# Appendix A. Formation free energies of cobalt silicides from the boundaries of their deposition fields

## A.1 Model and conventions

A film is in equilibrium at temperature $T$ with an ideal gas of SiH₄ and H₂ whose partial pressures are held fixed. The film exchanges silicon with the gas, keeps its cobalt and dissolves no hydrogen. Its phases Co, Co₂Si, CoSi and CoSi₂ are numbered $i=0,1,2,3$ and written $\mathrm{CoSi}_{x_i}$, with $x_i=0,\tfrac12,1,2$. They are taken to have fixed compositions and no strain, interface or pressure terms in their free energies.

The unknowns are the formation free energies $g_i$ from solid Co and solid Si, per mole of Co atoms ($g_0=0$), and the equilibrium constant $K$ of

$$\mathrm{SiH_4(g)=Si(s)+2\,H_2(g)}.$$

The silicon potential $\mu$ is measured from that of solid Si, $\mu^\circ_{\mathrm{Si}}$, so equilibrium with the gas means $\mu=\mu_{\mathrm{SiH_4}}-2\mu_{\mathrm{H_2}}-\mu^\circ_{\mathrm{Si}}$. A gas at partial pressure $p$ has the potential $\mu^\circ+RT\ln(p/p^\circ)$, with $p^\circ=1$ bar, and $RT\ln K=\mu^\circ_{\mathrm{SiH_4}}-2\mu^\circ_{\mathrm{H_2}}-\mu^\circ_{\mathrm{Si}}$. Hence

$$\mu=RT\ln\frac{K\,p_{\mathrm{SiH_4}}\,p^\circ}{p_{\mathrm{H_2}}^2}=\lambda\,(y+\log_{10}K),\tag{A1}$$

where $y=\log_{10}(p_{\mathrm{SiH_4}}p^\circ/p_{\mathrm{H_2}}^2)$ is the controlled variable and $\lambda=RT\ln 10$.

## A.2 The staircase

With cobalt conserved and $\mu$ imposed, the stable phase minimizes $\omega_i=g_i-x_i\mu$. Phase $i$ lies below a silicon-poorer phase $j$ when $\mu$ exceeds the chord slope $(g_i-g_j)/(x_i-x_j)$, and below a silicon-richer phase when $\mu$ is less than the corresponding slope. The slopes between neighbours are

$$m_k=\frac{g_k-g_{k-1}}{\Delta x_k},\qquad \Delta x_k=x_k-x_{k-1},\qquad k=1,2,3.\tag{A2}$$

Suppose that $m_1<m_2<m_3<0$, so that every point $(x_i,g_i)$ is a vertex of the lower convex hull. Each chord slope is a weighted mean of the $m_k$ that it spans. The neighbours therefore set the tightest limits, and phase $i$ is stable for

$$m_i<\mu<m_{i+1}.\tag{A3}$$

Here $m_0=-\infty$, and $m_4=0$ because solid silicon deposits for $\mu>0$. As a function of $\mu$, the film composition is a staircase with treads at the $x_i$ and risers at the hull slopes.

## A.3 Data and inversion

The table gives the values $y_k$ at which the deposit changes, at $T_a=$ 900 K and $T_b=$ 1100 K. The readings are made for this exercise, so the inferred parameters belong to the model and are not measured properties of cobalt silicides. Each reading has an independent random error with standard deviation $\sigma=$ 0.05, rounding included.

| $k$ | Boundary | $y_k$ at $T_a$ | $y_k$ at $T_b$ |
|---|---|---|---|
| 1 | Co / Co₂Si | −12.84 | −11.35 |
| 2 | Co₂Si / CoSi | −10.74 | −9.65 |
| 3 | CoSi / CoSi₂ | −6.86 | −6.51 |
| 4 | onset of solid Si | −6.52 | −6.26 |

At boundary $k$ the potential equals $m_k$. Since $m_4=0$, Eq. (A1) gives

$$\log_{10}K=-y_4,\qquad m_k=\lambda\,(y_k-y_4).\tag{A4}$$

Thus $K=$ 3.3 × 10⁶ at $T_a$ and 1.8 × 10⁶ at $T_b$. At $T_a$ the slopes $m_1$, $m_2$, $m_3$ are -108.9, -72.7 and -5.9 kJ/mol. The readings increase with $k$ at both temperatures, so the inferred slopes satisfy the premise of Eq. (A3).

Compared with the staircase at $T_a=$ 900 K, the one at $T_b=$ 1100 K has every riser at a larger $y$ and a narrower field for each silicide. The plot shows the composition $x_i$ of the stable phase against $y$, with vertical lines at the onset of solid Si; the onset at $T_a$ happens to fall almost on the last riser at $T_b$. The CoSi₂ field, between the last riser and the onset at the same temperature, is by far the narrowest, with a width in $y$ of 0.34 at $T_a$ and 0.25 at $T_b$.

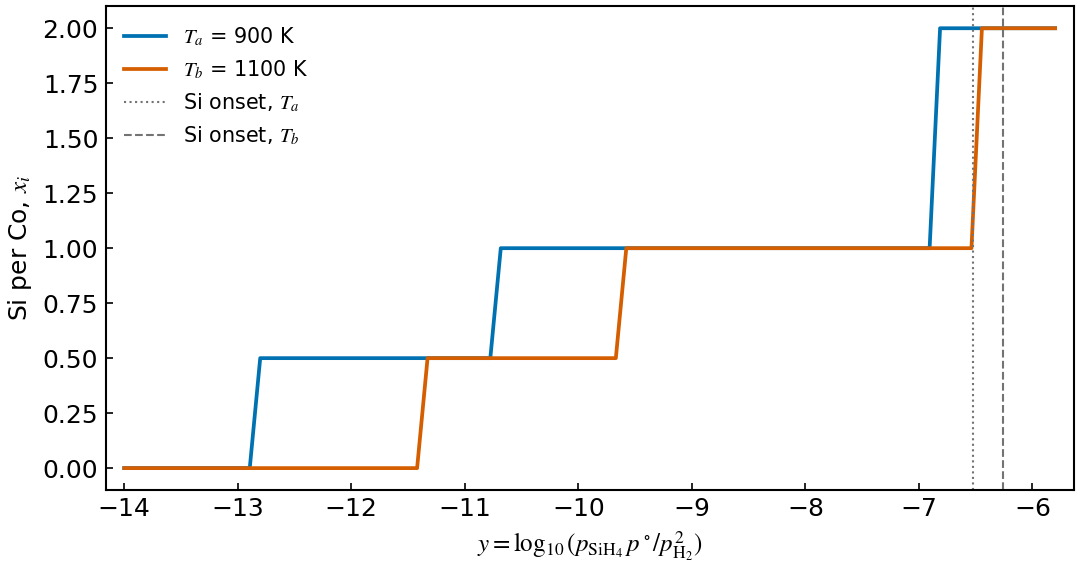

Summing Eq. (A2) from $g_0=0$ gives $g_i=\lambda\sum_{k=1}^{i}\Delta x_k\,(y_k-y_4)$, or

$$\begin{pmatrix}g_1\\ g_2\\ g_3\end{pmatrix}=\lambda A\begin{pmatrix}y_1\\ y_2\\ y_3\\ y_4\end{pmatrix},\qquad A=\begin{pmatrix}\tfrac12&0&0&-\tfrac12\\ \tfrac12&\tfrac12&0&-1\\ \tfrac12&\tfrac12&1&-2\end{pmatrix}.\tag{A5}$$

At each temperature four readings fix four unknowns, leaving no residual with which to test the model.

## A.4 Propagation of reading errors

Write the error of a reading as $\delta y_k=b+\varepsilon_k$. The offset $b$ represents a constant factor in the pressure calibration, and the random parts have zero mean and $\langle\varepsilon_k\varepsilon_l\rangle=\sigma^2\delta_{kl}$. Every row of $A$ sums to zero, so $b$ cancels from the $g_i$, while it shifts $\log_{10}K$ by $-b$.

Because Eq. (A5) is linear, the remaining error is $\delta g_i=\lambda\sum_k A_{ik}\varepsilon_k$. Averaging products of these errors gives

$$\operatorname{Cov}(g_i,g_j)=\lambda^2\sigma^2C_{ij},\qquad C_{ij}=x_ix_j+\sum_{k=1}^{\min(i,j)}\Delta x_k^2,\tag{A6}$$

that is,

$$C=AA^{\mathsf T}=\frac14\begin{pmatrix}2&3&5\\ 3&6&10\\ 5&10&22\end{pmatrix}.$$

The sum in Eq. (A6) comes from the risers that two phases share. The term $x_ix_j$ comes from the silicon onset, which enters every $g_i$ and supplies 8/11 of the variance of $g_3$. With standard errors $\lambda\sigma\sqrt{C_{ii}}$, the results are:

| Phase | $g_i(T_a)$, kJ/mol Co | $g_i(T_b)$, kJ/mol Co |
|---|---|---|
| Co₂Si | -54.4 ± 0.6 | -53.6 ± 0.7 |
| CoSi | -90.8 ± 1.1 | -89.3 ± 1.3 |
| CoSi₂ | -96.7 ± 2.0 | -94.6 ± 2.5 |

## A.5 Stability margins

Define the margin $d_i$ as the free energy needed, per mole of Co, to decompose phase $i$ into its two neighbours. For $i=1,2$, Eqs. (A2) and (A4) give

$$d_i=\frac{\Delta x_{i+1}\,g_{i-1}+\Delta x_i\,g_{i+1}}{\Delta x_i+\Delta x_{i+1}}-g_i=w_i\,\lambda\,(y_{i+1}-y_i),\tag{A7}$$

with $w_i=\Delta x_i\Delta x_{i+1}/(\Delta x_i+\Delta x_{i+1})$, so that $w_1=\tfrac14$ and $w_2=\tfrac13$. For the decomposition of CoSi₂ into CoSi and Si, $d_3=g_2-g_3$ has the same final form with $w_3=1$.

Each margin is thus proportional to the width of its field and has the standard error $\sqrt2\,w_i\lambda\sigma$. At $T_b$ the margins are 9.0 ± 0.4 kJ/mol for Co₂Si, 22.0 ± 0.5 kJ/mol for CoSi and 5.3 ± 1.5 kJ/mol for CoSi₂.

The smallest margin, $d_3$, lies 3.5 standard errors above zero. The errors of $g_2$ and $g_3$ have the correlation coefficient $C_{23}/\sqrt{C_{22}C_{33}}=$ 0.87. Treating them as independent would replace $C_{22}+C_{33}-2C_{23}=2$ by $C_{22}+C_{33}=7$ and understate the margin as 1.9 standard errors.

## A.6 Enthalpies, entropies and temperature error

Take $g_i=h_i-Ts_i$, with formation enthalpy $h_i$ and entropy $s_i$ independent of temperature. Then

$$h_i=\frac{T_b\,g_i(T_a)-T_a\,g_i(T_b)}{T_b-T_a},\qquad s_i=\frac{g_i(T_a)-g_i(T_b)}{T_b-T_a}.\tag{A8}$$

The two values of $g_i$ have independent errors $\kappa_iT_a$ and $\kappa_iT_b$, where $\kappa_i=R\sigma\sqrt{C_{ii}}\,\ln10$. Adding their contributions in quadrature gives

$$\sigma(h_i)=\kappa_i\frac{\sqrt2\,T_aT_b}{T_b-T_a},\qquad \sigma(s_i)=\kappa_i\frac{\sqrt{T_a^2+T_b^2}}{T_b-T_a}.\tag{A9}$$

| Phase | $h_i$, kJ/mol Co | $s_i$, J/(K mol Co) |
|---|---|---|
| Co₂Si | -58.3 ± 4.7 | -4.3 ± 4.8 |
| CoSi | -97.6 ± 8.2 | -7.6 ± 8.3 |
| CoSi₂ | -106.1 ± 15.7 | -10.5 ± 16.0 |

Each entropy is smaller in magnitude than its standard error, so the data leave its sign open. The covariance of $h_i$ and $s_i$ is $\kappa_i^2T_aT_b(T_a+T_b)/(T_b-T_a)^2$, which corresponds to a correlation coefficient $(T_a+T_b)/\sqrt{2(T_a^2+T_b^2)}=$ 0.995 for every phase.

If the film is at $T+\delta T$ while $\lambda$ is evaluated at $T$, Eq. (A5) returns $T\,g_i(T+\delta T)/(T+\delta T)$. Expanding to first order in an offset $\delta T$ common to both runs, and using Eq. (A8), gives

$$\delta g_i=-\frac{h_i\,\delta T}{T},\qquad \delta h_i=-h_i\,\delta T\left(\frac1{T_a}+\frac1{T_b}\right),\qquad \delta s_i=-\frac{h_i\,\delta T}{T_aT_b}.\tag{A10}$$

An assumed offset of 3 K shifts $g_3(T_a)$ by 0.35 kJ/mol and $h_3$ by 0.64 kJ/mol, both less than the respective standard errors.

## A.7 Phases without a field

Consider a further compound of composition $x$, with $x_{k-1}<x<x_k$, and formation free energy $g$. It has a field if $g<\min_i\omega_i+x\mu$ for some $\mu<0$. The right side has slope $x-x_i$ in field $i$, so its maximum lies at $\mu=m_k$. The absence of a field therefore means

$$g\ \ge\ g_{k-1}+(x-x_{k-1})\,m_k.\tag{A11}$$

For a hypothetical Co₃Si, with $x=\tfrac13$, the bound is $\tfrac23g_1$, equal to -36.3 ± 0.4 kJ/mol Co at $T_a$. Every $g$ above the bound yields the same readings. The staircase thus determines the free energies of the hull vertices and gives a lower bound for a compound that lies above the hull.